\section*{Question: why does pruning not bias a grown star polymer, and where does $n^2$ come from?}

I grow star polymers with $f=3$ to $12$ arms in a good solvent, one monomer at a time, with Rosenbluth weights. For large stars a few weights dominate every average. The pruned-enriched variant throws away half of the light chains, doubles the weight of the surviving ones, and splits heavy chains into copies that share the weight.

Two things puzzle me. Why does this interference leave the estimate of the partition sum $Z_n$ unbiased, whatever thresholds I set? And why should an independent star of $n$ monomers cost about $n^2$ growth steps, when plain Rosenbluth sampling becomes exponentially bad? I would like to see two arguments that do not lean on each other, and to know what each of them takes for granted.

\section*{Answer}

In short: each control move conserves weight on average, which gives unbiasedness. Thresholds proportional to $Z_n$ hold the mean number of chains steady, so a tour reaches length $n$ with probability of order $1/n$ after a mean of order $n$ steps. The quotient is of order $n^2$.

\subsection*{Common ground: star, rules and cost model}

\textbf{Star.} The core sits on a site of a face-centred cubic lattice. A site has 12 nearest neighbours, so up to 12 arms can start there. The good solvent is modelled by self-avoidance alone: no site is occupied twice, and there is no other interaction. Monomers are added in a fixed cyclic order, arm 1, arm 2, up to arm $f$, then arm 1 again. $Z_n$ is the number of allowed placements of $n$ monomers in this order, with labelled arms and $Z_0=1$. A star with arms of $\ell$ monomers has $n=f\ell$, the core not counted.

\textbf{Growth.} If the next monomer has $m_n$ free sites, one is chosen with probability $1/m_n$ and the weight is multiplied by $m_n$. The bare core has $W_0=1$. If $m_n=0$, the chain ends and contributes zero to all greater lengths.

\textbf{Control.} Thresholds $W_n^-<W_n^+$ are given. After the growth step to length $n$:
\begin{itemize}
\item if $W<W_n^-$, the chain is deleted with probability $1/2$, and otherwise continues with weight $2W$;
\item if $W>W_n^+$, it is replaced by $c\ge 2$ copies of weight $W/c$, which then grow independently; $c$ is a fixed function of $W$ and $n$;
\item otherwise nothing happens.
\end{itemize}
Everything that descends from one core is a \emph{tour}. Its estimate of $Z_n$ is the sum of $W$ over all its chains of length $n$.

\textbf{Cost model.} Unbiasedness needs no model, but the cost depends on how weights fluctuate. I use a solvable case. Let $\xi_n=m_nZ_{n-1}/Z_n$ be the growth factor of the normalised weight $W/Z_n$. The factors are assumed independent, with
\begin{equation}
P(\xi=2)=s,\qquad P(\xi=\tfrac12)=2s,\qquad P(\xi=1)=1-3s,
\label{eq:model}
\end{equation}
where $0<s\le 1/3$. The mean is $2s+s+1-3s=1$, as $E[W_n]=Z_n$ requires for plain growth. The thresholds are $W_n^\pm=w_\pm Z_n$ with $\tfrac12<w_-<1<w_+<2$, and $c=2$.

A chain that starts a step with $W/Z=1$ then has three possible fates. With $\xi=2$ it becomes two copies of normalised weight 1. With $\xi=\tfrac12$ it is deleted or returns to weight 1, with equal chances. With $\xi=1$ it goes on unchanged. Every chain present after control therefore has $W=Z_n$, and one chain leaves
\begin{equation}
0,\;1,\;2\ \text{chains with probabilities}\ s,\;1-2s,\;s .
\label{eq:offspring}
\end{equation}

\textbf{What is counted.} Stars of the same tour descend from a common chain, so a tour that reaches length $N$ counts as one independent star. Let $u_N$ be the probability that this happens. By the law of large numbers, the number of growth steps per successful tour tends to
\begin{equation}
C_N=\frac{E[\text{growth steps per tour}]}{u_N}.
\label{eq:cost}
\end{equation}
Growth stops at length $N$.

\subsection*{Route 1: conditional expectations and a generating function}

\textbf{Unbiasedness.} Let $A(x)$ be any function of a star $x$ with $n$ monomers. The claim is
\begin{equation}
E\Big[\sum_i W_iA(x_i)\Big]=\sum_x A(x),
\label{eq:unb}
\end{equation}
where the left sum runs over the chains of the tour at length $n$ and the right sum over all allowed stars. With $A=1$ the right side is $Z_n$.

The claim holds at $n=0$. Suppose it holds at $n-1$. Take a chain $y$ of weight $W$ and let $A'(y)$ be the sum of $A$ over all allowed one-monomer extensions of $y$. Growth gives the conditional mean
\begin{equation}
\sum_{x\,\text{extends}\,y}\frac{1}{m_n}\,(m_nW)\,A(x)=W A'(y).
\end{equation}
For $m_n=0$ both sides vanish. Control does not alter this mean, because
\begin{equation}
\tfrac12\cdot 0+\tfrac12\cdot 2W=W,\qquad c\cdot\frac{W}{c}=W .
\label{eq:control}
\end{equation}
Summing over the chains at length $n-1$ and using the claim there for $A'$ gives $\sum_yA'(y)$. Each star $x$ extends exactly one $y$, namely the star without its last monomer, so this is $\sum_xA(x)$. The induction is complete.

\textbf{A small check.} Take $f=3$. The first three monomers sit next to the core, so $Z_3=12\cdot11\cdot10$, and all these placements are equally likely. Let no threshold act before $n=4$. The fourth monomer extends arm 1. The end of arm 1 has 12 neighbours: the core, 4 sites that also touch the core, and 7 others. If $j$ of the other two arms occupy some of those 4 sites, then $m_4=11-j$. The probabilities for $j=0,1,2$ are
\begin{equation}
p_0=\frac{7}{11}\cdot\frac{6}{10},\qquad p_1=2\cdot\frac{4}{11}\cdot\frac{7}{10},\qquad p_2=\frac{4}{11}\cdot\frac{3}{10}.
\end{equation}
Set the thresholds so that $m_4=11$ is doubled and $m_4=9$ is pruned. The mean weight sum divided by $Z_3$ is
\begin{equation}
p_0\cdot2\cdot\frac{11}{2}+p_1\cdot10+p_2\cdot\frac12\cdot(2\cdot 9)=11-\frac{8}{11}.
\end{equation}
This is 10.27, the mean of $m_4$ without any control, and hence $Z_4/Z_3$.

\textbf{Why thresholds should follow $Z_n$.} Suppose control keeps all weights at length $n$ between $a_n$ and $b_n$. With $A=1$, equation \eqref{eq:unb} bounds the mean number of chains $E[K_n]$:
\begin{equation}
\frac{Z_n}{b_n}\le E[K_n]\le\frac{Z_n}{a_n}.
\end{equation}
If $a_n$ and $b_n$ are fixed multiples of $Z_n$, the mean population neither dies out nor explodes as $n$ grows.

\textbf{Plain sampling.} Without control, $W_n/Z_n$ is a product of $n$ independent factors from \eqref{eq:model}. The logarithm has mean $-s\ln2$ and mean square $3s\ln^22$ per step, so
\begin{equation}
\mathrm{var}(\ln W_n)=n\,s(3-s)\ln^22 .
\label{eq:varln}
\end{equation}
For $M$ plain stars the effective number is $(\sum W)^2/\sum W^2$. As $M$ grows, its ratio to $M$ tends to
\begin{equation}
\frac{E[W_n]^2}{E[W_n^2]}=\Big(1+\frac{3s}{2}\Big)^{-n},
\label{eq:ess}
\end{equation}
since $E[\xi^2]=4s+\tfrac{s}{2}+1-3s$. The linear variance of $\ln W$ goes together with an exponentially shrinking effective sample.

\textbf{Cost with control.} The offspring law \eqref{eq:offspring} has the generating function
\begin{equation}
G(z)=s+(1-2s)z+sz^2 .
\end{equation}
Here $G'(1)=1$, so the mean number of chains is 1 at every length. Each chain of length $0,\dots,N-1$ makes one growth step. A tour therefore takes $N$ steps on average.

The probability that a tour is extinct by length $k+1$ is $G$ evaluated at the probability of extinction by length $k$, because the chains present after the first step found independent families. With $u_k$ the survival probability and $u_0=1$,
\begin{equation}
u_{k+1}=1-G(1-u_k)=u_k-su_k^2 .
\label{eq:rec}
\end{equation}
Taking reciprocals gives
\begin{equation}
\frac1{u_{k+1}}-\frac1{u_k}=\frac{s}{1-su_k}.
\label{eq:recip}
\end{equation}
Since $0<u_k\le1$, the right side lies between $s$ and $s/(1-s)$. Summing from $k=0$ to $N-1$ and multiplying by the $N$ steps per tour yields
\begin{equation}
N(1+sN)\;\le\;C_N\;\le\;N\Big(1+\frac{sN}{1-s}\Big).
\label{eq:bounds}
\end{equation}
This is the quadratic law. The prefactor also follows. The sequence $u_k$ decreases and is positive, so it has a limit, and \eqref{eq:rec} forces that limit to be zero. The increments in \eqref{eq:recip} then tend to $s$, and so does their average. Hence $C_N/N^2\to s$.

\subsection*{Route 2: one star at a time, and a walk in the length}

\textbf{Unbiasedness.} Now fix a particular star $x$ of $n$ monomers and ask how often a tour produces it. The order of growth is fixed, so $x$ has one possible history of positions. The numbers $m_1,\dots,m_n$ along it are determined by $x$. With given thresholds, so are the weights of any chain that survives along this history.

Let $a(x)$ be the number of pruning trials on the way, and let $c(x)$ be the product of all copy numbers. A chain that arrives at $x$ carries the weight
\begin{equation}
W(x)=\frac{2^{a(x)}}{c(x)}\prod_{k=1}^n m_k .
\label{eq:wx}
\end{equation}
There are $c(x)$ possible sequences of copy labels. Each leads to $x$ if every site choice is right and every pruning trial is survived, which has probability $2^{-a(x)}\prod_k m_k^{-1}$. By linearity of expectation, which needs no independence between copies, the mean number of arrivals at $x$ is
\begin{equation}
\nu(x)=\frac{c(x)}{2^{a(x)}}\prod_{k=1}^n\frac1{m_k}.
\label{eq:nu}
\end{equation}
The product $\nu(x)W(x)$ equals 1 for every $x$. Summing over all stars gives $E[\sum W]=Z_n$, and inserting $A(x)$ gives the corresponding result for any observable. Thresholds change how the unit contribution of a star is divided between frequency and weight, but not the contribution.

\textbf{Plain sampling.} Without control, $\nu(x)=1/W(x)$ is the probability of growing $x$. Therefore
\begin{equation}
\frac{E[W_n^2]}{Z_n^2}=\frac1{Z_n^2}\sum_xW(x)=\frac{\langle W\rangle}{Z_n},
\end{equation}
where $\langle\cdot\rangle$ is the average over all stars with equal weight. Passing from grown stars to equally weighted stars multiplies the probability of each factor $\xi$ by $\xi$. The values $2,\tfrac12,1$ then have probabilities $2s,\,s,\,1-3s$. Their mean is $1+3s/2$, and the inverse of its $n$th power is again the effective fraction.

This view shows what goes wrong. Along grown stars $\ln(W/Z)$ drifts by $-s\ln2$ per monomer, and along equally weighted stars by $+s\ln2$. Both distributions have the variance \eqref{eq:varln}, so their widths grow as $\sqrt n$ while their centres separate in proportion to $n$. Plain growth samples the wrong stars.

\textbf{Cost with control.} Run the tour depth first: grow one chain, store spare copies, and after a deletion or a completed star return to the longest stored copy. Follow the current length $n$ in the scaled form $x=sn$, and let $s\to0$ at fixed $t=sN$.

In this limit a growing chain is deleted at rate 1 and split at rate 1 per unit of $x$. Splits are independent of deletions, so the stored copies below the current length form a Poisson process of density 1. After a deletion the length moves down until it meets the first stored copy, which happens at rate 1 per unit of $x$. Using that copy leaves the process below it untouched. The length thus moves up and down with the same turning rate in both directions.

Let $U(x)$ be the probability of reaching $t$ before the tour ends, when the walk is at $x$ and moving up. Let $D(x)$ be the same when it is moving down. Following the walk over a short distance gives
\begin{equation}
U'=U-D,\qquad D'=U-D,\qquad U(t)=1,\qquad D(0)=0 .
\end{equation}
The difference $U-D$ is constant, and the boundary conditions give
\begin{equation}
U(x)=\frac{1+x}{1+t},\qquad D(x)=\frac{x}{1+t}.
\end{equation}
A tour starts at $x=0$ moving up, so it succeeds with probability $U(0)=1/(1+t)$.

The work follows from the same walk. Upward motion costs growth steps, and downward motion costs none. Let $S(x)$ and $R(x)$ be the mean upward distance still to come when the walk is at $x$ and moving up or down. A completed star turns the walk around at $t$. Hence
\begin{equation}
S'=S-R-1,\qquad R'=S-R,\qquad S(t)=R(t),\qquad R(0)=0 .
\end{equation}
Subtraction gives $(S-R)'=-1$, so $S-R=t-x$ and $R=tx-x^2/2$. At the start $S(0)=t$, which is $N$ growth steps. Dividing by the success probability,
\begin{equation}
C_N=\frac{t(1+t)}{s}=N(1+sN).
\label{eq:cost2}
\end{equation}

\textbf{In what sense the length diffuses.} Consider the walk far from both ends, with a random initial direction. The direction reverses at rate 1, so its correlation after a path $y$ is $e^{-2y}$. The mean square displacement after a total path $\tau$ is
\begin{equation}
2\int_0^\tau(\tau-y)e^{-2y}\,dy=\tau-\frac{1-e^{-2\tau}}{2}.
\end{equation}
For large $\tau$ this grows as $\tau$, which is diffusion. On average half of the path is upward, so $\tau$ corresponds to a mean of $g=\tau/(2s)$ growth steps. In monomers, the mean square change of length is then $\tau/s^2=2g/s$ to leading order. A change of length of order $N$ needs $g$ of order $sN^2$, in line with \eqref{eq:cost2}.

\subsection*{Comparison and numbers for stars}

The second route reproduces the lower bound in \eqref{eq:bounds}. As $s\to0$ at fixed $sN$, the upper bound divided by $N$ tends to the same value, $1+t$. The recursion \eqref{eq:rec} becomes $du/dt=-u^2$ with $u(0)=1$, whose solution is $1/(1+t)$.

For an illustration, take arms of 40 monomers and an assumed $s=$ 0.05, the same for all $f$. The table lists the number of tours per independent star, $1/u_n$, between its two bounds. The last column gives $-\log_{10}$ of the effective fraction \eqref{eq:ess} of plain sampling.

\begin{center}
\begin{tabular}{ccccc}
arms & monomers $n$ & $1/u_n$, lower & $1/u_n$, upper & plain, $-\log_{10}$ \\
\hline
3 & 120 & 7.00 & 7.32 & 3.77 \\
6 & 240 & 13.0 & 13.6 & 7.54 \\
12 & 480 & 25.0 & 26.3 & 15.1
\end{tabular}
\end{center}

Multiplying $1/u_n$ by $n$ gives the growth steps per independent star. With \eqref{eq:cost2}, going from 3 to 12 arms at this arm length raises the cost by a factor of 14.3. For long arms the factor tends to $(12/3)^2=16$. These numbers belong to the cost model \eqref{eq:model}.

Growth steps per independent star are plotted against $n$ at fixed $s=$ 0.05, with control from \eqref{eq:cost2} and for plain sampling as $n$ divided by the effective fraction \eqref{eq:ess}. With control the cost approaches the quadratic law $sn^2$ from above, whereas the plain curve steepens continually and leaves it far below.

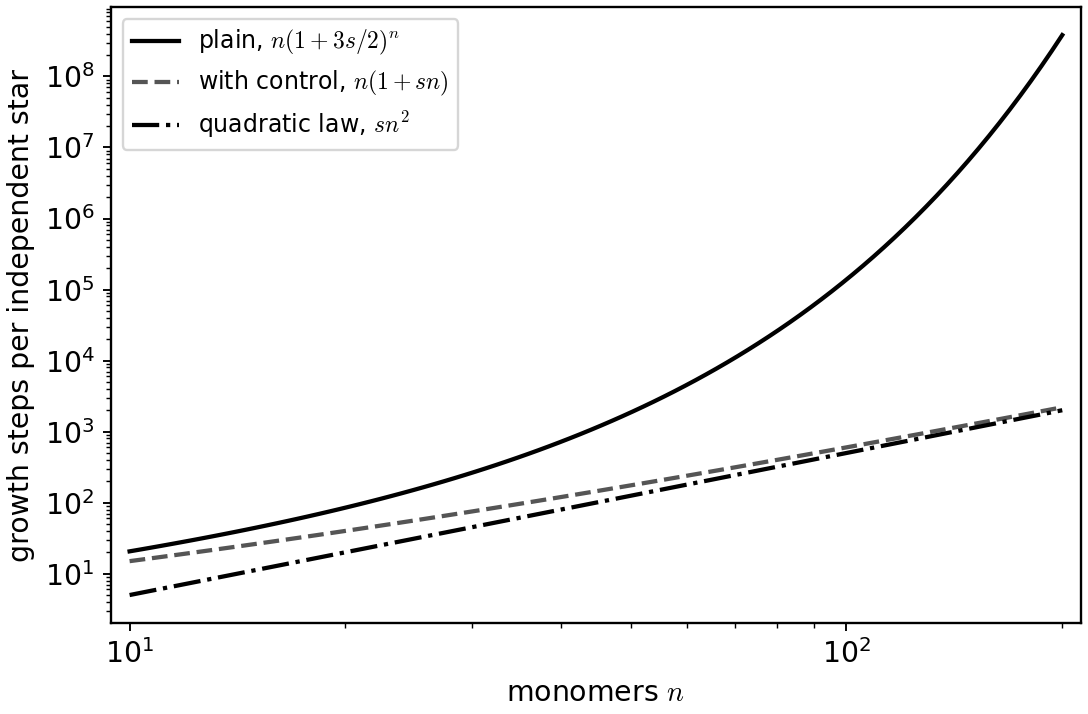

\subsection*{What each route assumes}

\textbf{Both routes} assume a fixed order of monomers, uniform choice among the free sites, and the weight rules stated above. Thresholds may be set from earlier tours: given those tours, they are fixed numbers for the next one. The results concern means of weighted sums, not means of ratios of such sums. For the cost, both assume independent factors with the law \eqref{eq:model} and thresholds proportional to $Z_n$.

\textbf{Route 1, unbiasedness,} uses the mean over one step, given the chains present. If all chains of a tour are grown in parallel, the thresholds at length $n$ may even depend on the weights found at that length, provided they are set before the pruning trials. Equation \eqref{eq:control} still holds.

\textbf{Route 1, cost,} uses the independence of families in a branching process. It holds for any $s$ in the stated range and any $N$, and gives bounds together with the limit of $C_N/N^2$.

\textbf{Route 2, unbiasedness,} uses thresholds fixed throughout the tour, since $a(x)$ and $c(x)$ must be functions of the star alone. In return it gives the mean frequency and the weight of each star explicitly.

\textbf{Route 2, cost,} uses depth-first growth and the limit $s\to0$ at fixed $sN$. In return it gives a closed formula and shows the diffusion of the length directly.